# Reading the paramagnetic shielding

The electron of a hydrogen atom in a magnetic field $\mathbf B$ along $z$ shields a small magnetic probe nearby. Theory splits the $zz$ component of this shielding into a diamagnetic and a paramagnetic part. The split depends on the gauge origin $\mathbf d$, a point we choose freely when writing the vector potential $\mathbf A=\tfrac12\mathbf B\times(\mathbf r-\mathbf d)$. The total does not. The curves are calculated for the nonrelativistic ground state with a fixed nucleus, with the origin moved a distance $d$ from the nucleus along $+x$.

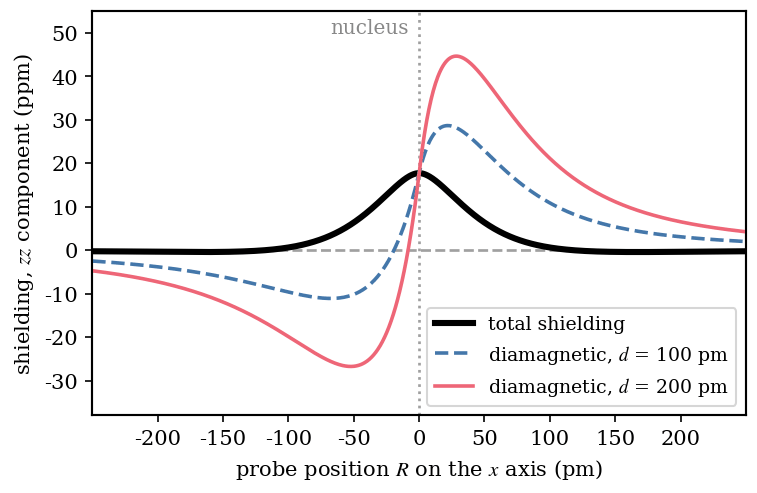

The paramagnetic part is not drawn, but it can be read off at any position:

$$\sigma_{\text{para}}=\sigma_{\text{total}}-\sigma_{\text{dia}}$$

It is the vertical step from a coloured curve to the black one. Estimate it at $R=100$ pm, first from the dashed blue curve, then from the red. The second step is twice the first: in this spherical atom the paramagnetic part is zero for $d=0$ and grows in proportion to $d$. Doubling again gives the value for $d=400$ pm.

Now compare the red step with the height of the black curve at the same position. If an approximate calculation got this paramagnetic part wrong by only 5%, the error would exceed the total $zz$ component, which is small here, near its change of sign. At the nucleus all three curves meet, and the paramagnetic part is zero for every $d$.